# Comments on intervalley scattering and its suppression by strain

**The result.** An electron has kinetic energy $E$ above the minimum of its own valley. Phonons of energy $\hbar\omega$ scatter it into $Z$ valleys whose minima lie higher by $\Delta E$. The rate is

$$\frac1\tau=\frac{\pi D^2Z}{\rho\,\omega}\Big[N\,g(E+\hbar\omega-\Delta E)+(N+1)\,g(E-\hbar\omega-\Delta E)\Big].$$

Here $D$ is a constant coupling (energy per length), $\rho$ the mass density, $N=1/(e^{\hbar\omega/kT}-1)$, and $g$ the density of states per volume for one spin and one valley, zero at negative argument.

**The premises.** Valleys are parabolic, with the same density-of-states mass $m=(m_lm_t^2)^{1/3}$. Final states are empty, electrons follow Boltzmann statistics at the lattice temperature $T$, and strain changes none of $D$, $\omega$, $\rho$, $m$. The band has six minima, one on each half of the three cubic axes. A *g* process ends in the valley opposite the initial one, an *f* process in a valley on another axis.

## Comment 1, on the factor $\pi D^2/\rho\omega$

The perturbation is $D$ times the displacement $u$ of one phonon branch. In a crystal of volume $\Omega$, each mode enters $u$ with amplitude $\sqrt{\hbar/2\rho\Omega\omega}$. The squared matrix element is therefore $\hbar D^2/(2\rho\Omega\omega)$, times $N$ for absorption or $N+1$ for emission.

For a given initial state, each final wavevector fixes one phonon wavevector in the Brillouin zone. The sum over final states in one valley is thus $\Omega\int g\,dE'$, and Fermi's golden rule gives

$$\frac{2\pi}{\hbar}\cdot\frac{\hbar D^2}{2\rho\omega}=\frac{\pi D^2}{\rho\omega}.$$

The perturbation does not act on spin, so $g$ counts one spin:

$$g(\varepsilon)=\frac{m^{3/2}\sqrt{\varepsilon}}{\sqrt2\,\pi^2\hbar^3},\qquad \varepsilon>0.$$

## Comment 2, on the thermal average

For one final valley, write $\delta=\Delta E/kT$ and $y=\hbar\omega/kT$. Averaging over the electrons of the initial valley requires

$$\int\!\sqrt{E(E-a)}\,e^{-E/kT}dE=(kT)^2e^{-x/2}h(x),\qquad h(x)=\frac{|x|}2K_1\!\Big(\frac{|x|}2\Big),$$

with $x=a/kT$, $h(0)=1$ as a limit, and $K_1$ the modified Bessel function. The integral runs over energies at which both $E$ and $E-a$ are positive. For $a>0$ the substitution $E=\tfrac a2(1+\cosh u)$ proves it; for $a<0$ one uses $E=\tfrac{|a|}2(\cosh u-1)$.

Absorption has $a=\Delta E-\hbar\omega$ and emission has $a=\Delta E+\hbar\omega$. Since

$$N e^{y/2}=(N+1)e^{-y/2}=\frac1{2\sinh(y/2)},$$

both terms acquire the same prefactor. Dividing by $\int\sqrt E\,e^{-E/kT}dE=\tfrac{\sqrt\pi}2(kT)^{3/2}$ gives the mean rate into one valley:

$$w(\delta)=W\,e^{-\delta/2}\,\frac{h(\delta-y)+h(\delta+y)}{2\sinh(y/2)},\qquad W=\frac{\sqrt2\,D^2m^{3/2}\sqrt{kT}}{\pi^{3/2}\hbar^3\rho\,\omega}.$$

At zero offset, $w(0)=W\,h(y)/\sinh(y/2)$.

## Comment 3, on the offset in the silicon layer

A silicon layer grows coherently on the (001) face of relaxed Si$_{1-x}$Ge$_x$ with $x=$ 0.3, at 300 K. The model takes an assumed lattice misfit of 0.04 between Ge and Si, Ge being the larger, and assumes linear interpolation in $x$. The in-plane strain is then $\varepsilon_\parallel=$ 1.20 percent, a tension.

The free surface makes the normal stress vanish, $C_{11}\varepsilon_{zz}+2C_{12}\varepsilon_\parallel=0$. A valley along the unit vector $\mathbf n$ shifts by a part common to all valleys plus $\Xi_u\,\mathbf n\cdot\varepsilon\cdot\mathbf n$. Hence the four in-plane valleys lie above the two $z$ valleys by

$$\Delta E=\Xi_u(\varepsilon_\parallel-\varepsilon_{zz})=\Xi_u\,\varepsilon_\parallel\Big(1+\frac{2C_{12}}{C_{11}}\Big).$$

With the compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) and an assumed $\Xi_u=$ 9 eV, the offset is 191 meV, or $\delta=$ 7.40.

The other assumed parameters are:

| Quantity | f process | g process |
|---|---|---|
| $\hbar\omega$ (meV) | 50 | 60 |
| $D$ (eV/cm) | 4 × 10⁸ | 8 × 10⁸ |

The density is assumed to be 2.3 g/cm³ and the mass $m$ to be 0.3 free-electron masses. All rates below belong to this model.

## Comment 4: a wrong attempt

**This attempt is wrong. Its answer must not be used.** It seeks the factor by which strain lowers the mean intervalley rate of an electron in a $z$ valley.

1. The band has six valleys.
2. An f process can end in any of the six, so $Z_f=6$; a g process ends in the opposite valley, so $Z_g=1$.
3. Without strain the total is $6w_f(0)+w_g(0)=$ 2.12 × 10¹² s⁻¹.
4. With strain, only the f term acquires an offset, and the total is $6w_f(\delta)+w_g(0)=$ 5.87 × 10¹¹ s⁻¹.
5. Strain therefore lowers the rate by a factor of 3.61. **(Wrong.)**

## Comment 5, on the symptom

Give f and g processes the same $D$ and the same $\omega$, and remove the strain. Every valley other than the initial one then receives the same rate $w(0)$. Five such valleys exist, so the total must be $5w(0)$. The attempt yields $6w(0)+w(0)=7w(0)$, which would require eight valleys including the initial one.

The ratio $w_f(\delta)/w_f(0)$ cannot reveal the slip, because $Z_f$ cancels in it. The sum of f and g rates does reveal it.

## Comment 6, on the faulty line

Line 2 is at fault. Its six f destinations include the initial valley, which is no intervalley destination, and the opposite valley, which is already counted under g.

The scalar product of the initial axis vector with each of the six axis vectors sorts them: $+1$ for the initial valley, $-1$ for the g partner, and $0$ for the f partners. The sorted numbers are $1+1+4=6$, so

$$Z_g=1,\qquad Z_f=4.$$

## Comment 7, on the mended derivation

From a $z$ valley, the four f partners lie in the plane and all have offset $\Delta E$. The g partner has offset zero, because $\mathbf n\cdot\varepsilon\cdot\mathbf n$ is the same for $\mathbf n$ and $-\mathbf n$. Therefore

$$\Big\langle\frac1\tau\Big\rangle=4\,w_f(\delta)+w_g(0).$$

Without strain this is 1.61 × 10¹² s⁻¹; with strain it is 5.86 × 10¹¹ s⁻¹. The strain lowers the mean rate by a factor of **2.74**.

The g term is 5.82 × 10¹¹ s⁻¹ in both cases. The f term falls from 1.02 × 10¹² s⁻¹ to 3.67 × 10⁹ s⁻¹.

## Comment 8, on "freezes out as $e^{-\Delta E/kT}$"

At fixed energy the f rate has a threshold. When $\Delta E>\hbar\omega$, an electron with $E<\Delta E-\hbar\omega$ has no f final state, even by absorption. In the model layer this threshold is 141 meV.

The threshold might suggest an average proportional to $e^{-(\Delta E-\hbar\omega)/kT}$. But absorption also carries the factor $N=(N+1)e^{-\hbar\omega/kT}$, and the product of the two exponentials is $e^{-\Delta E/kT}$.

The prefactor follows from $h(x)\simeq\sqrt{\pi x/4}\,e^{-x/2}$ at large $x$. For $\Delta E\gg kT$ and $\Delta E\gg\hbar\omega$,

$$\frac{w_f(\delta)}{w_f(0)}\simeq\frac{\sqrt{\pi\delta}}2\,\frac{\cosh(y/2)}{h(y)}\,e^{-\delta}.$$

The freeze-out is thus the Boltzmann factor times a slowly growing $\sqrt{\Delta E}$. In the model layer the full expression gives 0.00358, the asymptotic form gives 0.00359, and the bare factor $e^{-\delta}$ is 6.09 × 10⁻⁴. The bare factor gives the exponential trend, but here it underestimates the remaining f rate.

The full expression and the asymptotic form merge at large offsets, while on the logarithmic scale the bare factor $e^{-\delta}$ drops ever further below both. The curves show $w_f(\delta)/w_f(0)$ against $\Delta E$ at fixed $T=$ 300 K and f-phonon energy $\hbar\omega=$ 50 meV, and the vertical line marks the offset of the model layer.

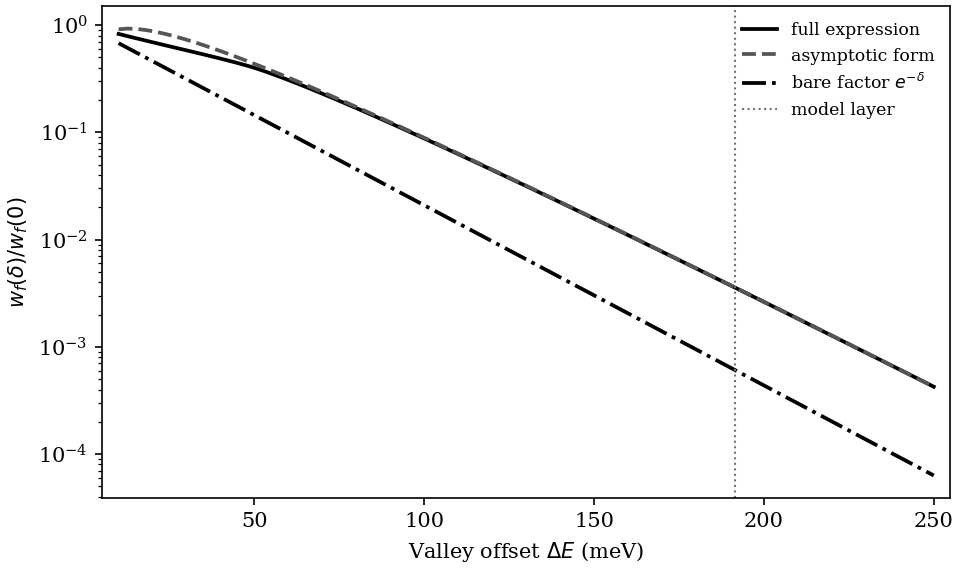

## Comment 9, on electrons in the upper valleys

The count $Z_f=4$ holds for every initial valley, but under strain the four partners need not share one offset:

| Initial valley | f partners | Offset of final minimum |
|---|---|---|
| $z$ | 4 in-plane valleys | $+\Delta E$ |
| in-plane | 2 on the other in-plane axis | $0$ |
| in-plane | 2 on the $z$ axis | $-\Delta E$ |

Since $h$ is even, Comment 2 gives $w(-\delta)=e^{\delta}w(\delta)$. Let each $z$ valley hold $n$ electrons and each in-plane valley $ne^{-\delta}$. The upward flow is $2\cdot4\,n\,w_f(\delta)$, and the downward flow is $4\cdot2\,ne^{-\delta}w_f(-\delta)$. They are equal, as equilibrium requires.

The mean f rate over all electrons is

$$\langle f\rangle=4\,\frac{2w_f(\delta)+e^{-\delta}w_f(0)}{1+2e^{-\delta}}.$$

It also freezes out with the exponential $e^{-\delta}$. In the model layer it is 0.00776 of its unstrained value.

## Comment 10, on the size of the error

The slip multiplies the f term by $6/4=3/2$ and leaves the g term unchanged. The excess in the total is therefore $2w_f$, taken at the offset in question.

| Mean rate from a $z$ valley | Wrong, $Z_f=6$ | Mended, $Z_f=4$ | Excess (percent) |
|---|---|---|---|
| Without strain (s⁻¹) | 2.12 × 10¹² | 1.61 × 10¹² | 31.9 |
| With strain (s⁻¹) | 5.87 × 10¹¹ | 5.86 × 10¹¹ | 0.313 |
| Reduction factor | 3.61 | 2.74 | 31.5 |

The larger error lies in the unstrained reference, where f scattering is still active. The strained total changes less, because its f term is frozen out. The wrong count therefore overstates the benefit of strain.